Lecturer: Consider the two-dimensional electron gas at an AlGaN/GaN interface. A gate changes its sheet density n while the remote donors and the alloy barrier stay as they are. Write x = n/n₀ with n₀ = 1 × 10¹² cm⁻². Our model for the low-field mobility μ at low temperature is

1/μ = A x^(−a) + B x^b.   (1)

The first term is Coulomb scattering by the remote donors, and the second is scattering by alloy disorder. The exponents a = 1.5 and b = 2 are assumed parameters of the model. The coefficients A and B are positive, independent of density and unknown. You are to infer them from data, and with them the density of maximum mobility and its error.

Student: Why may I add inverse mobilities? Doesn't a mobility involve an average over energy?

Lecturer: We take one isotropic parabolic subband in the degenerate limit, and elastic scattering in the Born approximation by two mutually uncorrelated random potentials. The two transport rates then add at each energy. In the degenerate limit the average picks out the Fermi energy, so μ = eτ/m, where e is the elementary charge, m the effective mass and τ the transport time at that energy. Hence 1/μ is proportional to the sum of the rates. We take these premises and the two power laws to hold at all densities considered.

Here are N = 5 readings, made for the exercise and rounded as data are.

x = 1:  μ = 7400 cm²/(V s)
x = 2:  μ = 17600 cm²/(V s)
x = 4:  μ = 22800 cm²/(V s)
x = 6:  μ = 13600 cm²/(V s)
x = 8:  μ = 8700 cm²/(V s)

Each mobility carries an independent relative error of zero mean and standard deviation σ = 3 %, rounding included. For now the densities are free of error.

Student: The largest entry stands at x = 4. Why not call that the peak?

Lecturer: For a curve with a single maximum, the largest of five error-free values would tell you that the peak lies somewhere between its two neighbours. Equation (1) lets all five readings locate it. Differentiate with respect to ln x:

d(1/μ)/d(ln x) = −a A x^(−a) + b B x^b.   (2)

The second derivative, a²A x^(−a) + b²B x^b, is positive, and 1/μ grows without bound at both small and large x. So 1/μ has a single minimum, at the zero of (2). The mobility therefore peaks at

xₚ = [aA/(bB)]^(1/(a+b)).   (3)

Student: Shouldn't the peak lie where the two mechanisms are equally strong?

Lecturer: At the peak their slopes cancel, and the steeper power law supplies its slope with the smaller value. Define the Coulomb fraction of the inverse mobility,

f = A x^(−a) / (A x^(−a) + B x^b).

Dividing (2) by 1/μ gives the logarithmic slope

k = d ln(1/μ)/d(ln x) = b − (a + b) f.   (4)

It vanishes at the fraction fₚ = b/(a + b), which is 4/7 for our exponents. The Coulomb term at the peak equals fₚ/μₚ, so the maximum mobility is

μₚ = fₚ xₚ^a / A.   (5)

The two terms are equal at x = (A/B)^(1/(a+b)). That density exceeds xₚ by the factor (b/a)^(1/(a+b)) = 1.086.

Student: Then I need A and B. Do I have to search for them numerically?

Lecturer: No, because (1) is linear in both. The errors are relative, so we minimise the sum of the squared relative residuals

rᵢ = 1 − A uᵢ − B vᵢ,  with uᵢ = μᵢ xᵢ^(−a) and vᵢ = μᵢ xᵢ^b.

Let square brackets denote sums over the readings, so that [uv] = Σ uᵢvᵢ. Setting the derivatives of Σ rᵢ² with respect to A and B to zero gives

A [uu] + B [uv] = [u],
A [uv] + B [vv] = [v].

With D = [uu][vv] − [uv]², the solution is

A = ([u][vv] − [v][uv])/D,  B = ([v][uu] − [u][uv])/D.   (6)

The ratios vᵢ/uᵢ = xᵢ^(a+b) differ from one another, so D is positive by the Cauchy–Schwarz inequality.

Student: With u and v in units of 10000 cm²/(V s), I get [u] = 1.7782, [v] = 148.90, [uu] = 1.0261, [uv] = 21.996 and [vv] = 6878.2. Restoring the units,

A = 1.36 × 10⁻⁴ V s/cm²,  B = 1.73 × 10⁻⁶ V s/cm².

Equations (3) and (5) then give nₚ = n₀xₚ = 3.21 × 10¹² cm⁻² and μₚ = 2.41 × 10⁴ cm²/(V s). At that density my fitted Coulomb fraction is 4/7. Does that confirm the model?

Lecturer: It does not, since (4) gives that fraction for any positive A and B. The test of the model is in the residuals, and to judge them we need to know how errors pass through the fit.

Compare the five readings with your fitted curve, drawn on logarithmic axes for a = 1.5 and b = 2: they lie close to it on both sides of the peak. The straight lines are the mobilities that each mechanism would give alone, x^a/A and x^(−b)/B, and the outermost readings lie near them. The lines cross at x = 3.48, a little above the density of the maximum, xₚ = 3.21.

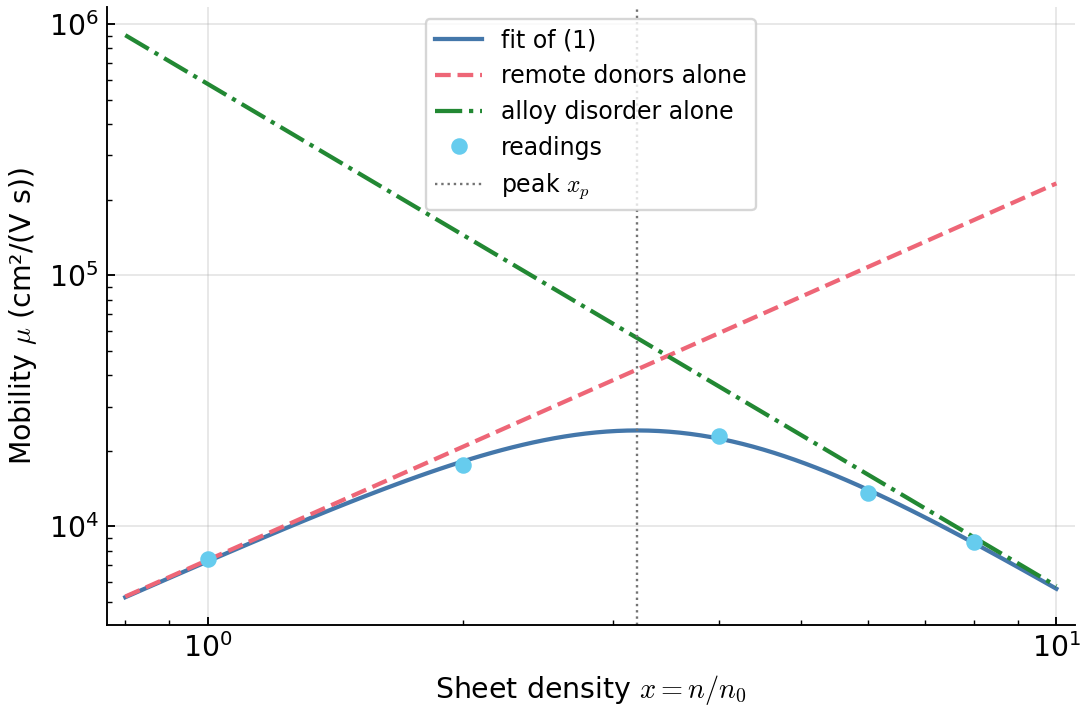

Let reading i be the true mobility times 1 + εᵢ. Let the fitted coefficients be the true ones times 1 + α and 1 + β, for A and B respectively. With fᵢ the Coulomb fraction at xᵢ, the residual is

rᵢ = 1 − (1 + εᵢ)(1 + fᵢα + (1 − fᵢ)β).

From here on we work to first order in the errors, so

rᵢ = −εᵢ − L(fᵢ),  where L(f) = β + (α − β) f.

Minimising Σ rᵢ² is now the same as fitting a straight line L(f) to the points (fᵢ, −εᵢ). Write ⟨f⟩ and ⟨ε⟩ for the means over the readings, and S = Σ (fᵢ − ⟨f⟩)². The least-squares line is

L(f) = −⟨ε⟩ − (f − ⟨f⟩) Σ (fᵢ − ⟨f⟩) εᵢ / S.   (7)

The mean ⟨ε⟩ has variance σ²/N, and the slope has variance σ²/S. The two are uncorrelated because Σ (fᵢ − ⟨f⟩) = 0. Therefore

var L(f) = σ² [1/N + (f − ⟨f⟩)²/S].   (8)

Student: I don't know the εᵢ, so I can't draw that line. What use is it?

Lecturer: Its variance needs no individual εᵢ, and every error we want is a value or the slope of the line. The relative error of A is α = L(1), and that of B is β = L(0). The mobility is stationary at the peak, so a shift of xₚ does not change it to first order, and δ ln μₚ = −L(fₚ). Finally, (3) gives δ ln xₚ = (α − β)/(a + b), the slope divided by a + b. From (7),

δ ln xₚ = Σ wᵢ εᵢ,  with wᵢ = −(fᵢ − ⟨f⟩)/((a + b) S).   (9)

The relative standard error of the peak density is thus

s = σ/((a + b) √S).   (10)

We may evaluate the fᵢ with the fitted A and B, because that changes the propagated errors at second order.

Student: Then the fractions, weights and residuals are these.

x = 1:  f = 0.987,  w = -0.197,  r = -2.1 %
x = 2:  f = 0.874,  w = -0.153,  r = 3.1 %
x = 4:  f = 0.381,  w = 0.041,  r = -1.9 %
x = 6:  f = 0.130,  w = 0.139,  r = 2.7 %
x = 8:  f = 0.052,  w = 0.170,  r = -1.5 %

They give ⟨f⟩ = 0.485 and S = 0.729. The relative standard errors are 2.3 % for A, 2.2 % for B, 1.4 % for μₚ and s = 1.00 % for nₚ.

Lecturer: A straight-line fit to N points with independent errors of equal variance leaves an expected sum of squared residuals of (N − 2)σ². So Σ rᵢ²/σ² has the expectation 3. Your residuals give 3.0, which is consistent with the model and the stated σ.

Student: But if I add the errors of A and B in quadrature and divide by a + b, I get 0.89 %, which is less than s. Which is right?

Lecturer: Equation (10), because A and B come from the same readings. The argument that gave (8) also gives

cov(α, β) = σ² [1/N − ⟨f⟩(1 − ⟨f⟩)/S].

Here the correlation coefficient is -0.26. It is negative, so an overestimate of A tends to come with an underestimate of B, and both raise xₚ. Your sum omits the term −2 cov(α, β) in the variance of α − β.

Student: I still object to the weights. The reading with the highest mobility has the smallest weight in magnitude. Wouldn't five readings close to the peak locate it better?

Lecturer: Equation (10) rewards a spread in f, and readings close to the peak all have f close to 4/7. Take five equally spaced densities from x = 2.8 to x = 3.6, with the same σ. They give S = 0.028 and s = 5.1 %, which is 5.1 times the error from our wide set.

There is also a limit to what spreading can gain. Since each fᵢ lies between 0 and 1, fᵢ² < fᵢ, and so

S = Σ fᵢ² − N⟨f⟩² < N⟨f⟩(1 − ⟨f⟩) ≤ N/4.

Any five readings of this precision therefore have s > 2σ/((a + b)√N) = 0.77 %.

Student: All of that takes the errors to be independent and the densities to be right. What if a calibration is off?

Lecturer: The weights in (9) obey two sum rules,

Σ wᵢ = 0  and  Σ wᵢ fᵢ = −1/(a + b).

By the first, a relative error common to all mobilities leaves nₚ unchanged. By (7), it passes in full into μₚ.

Now let each recorded density be the true one times 1 + ηᵢ. The model's inverse mobility is then evaluated at the wrong place and changes by the relative amount kᵢηᵢ, with kᵢ from (4). In the residual, εᵢ is replaced by εᵢ + kᵢηᵢ, so

δ ln xₚ = Σ wᵢ (εᵢ + kᵢ ηᵢ).   (11)

The sum rules give Σ wᵢkᵢ = 1. A common relative error in the densities thus passes in full into nₚ, and further readings do not reduce it.

Suppose instead that the ηᵢ have zero mean and standard deviation σₙ = 1 %, and are independent of one another and of the εᵢ. They then contribute σₙ √(Σ wᵢ²kᵢ²) = 0.50 %. Added in quadrature to s, this makes 1.12 %.

Student: One objection remains. Readings far from the peak reach it through the assumed exponents. What if b is slightly wrong?

Lecturer: Let the true alloy term be B x^b (x/xₚ)^γ with a small γ, while we go on fitting with the exponent b. Here A, B and xₚ keep their values for γ = 0. To first order the readings change by

εᵢ = −γ (1 − fᵢ) ln(xᵢ/xₚ),

and (9) gives the shift of the fitted peak. The true peak moves as well. Its condition is

a A x^(−a) = (b + γ) B x^b (x/xₚ)^γ,

which gives (a + b + γ) ln(x/xₚ) = −ln(1 + γ/b). To first order its relative shift is −γ/(b(a + b)). Subtracting this from the shift of the fitted peak leaves the bias

ln(fitted peak density / true peak density) = γ [1/(b(a + b)) − Σ wᵢ (1 − fᵢ) ln(xᵢ/xₚ)].   (12)

Student: For an assumed γ = 0.2, equation (12) gives -2.0 % with the wide set. Its magnitude exceeds s. With the five densities close to the peak, the magnitude of the bias is less than a fifth of that. So my proposal does have an advantage.

Lecturer: It does: of the two sets, the narrow one has the smaller bias from a wrong alloy exponent, and the wide one has the smaller random error. With the exponents as assumed, the readings put the model's maximum mobility of 2.41 × 10⁴ cm²/(V s) at nₚ = 3.21 × 10¹² cm⁻², where the remote donors supply 4/7 of the inverse mobility. The standard error of that density is 3.2 × 10¹⁰ cm⁻² from the mobility errors alone, and 3.6 × 10¹⁰ cm⁻² with the independent density errors included.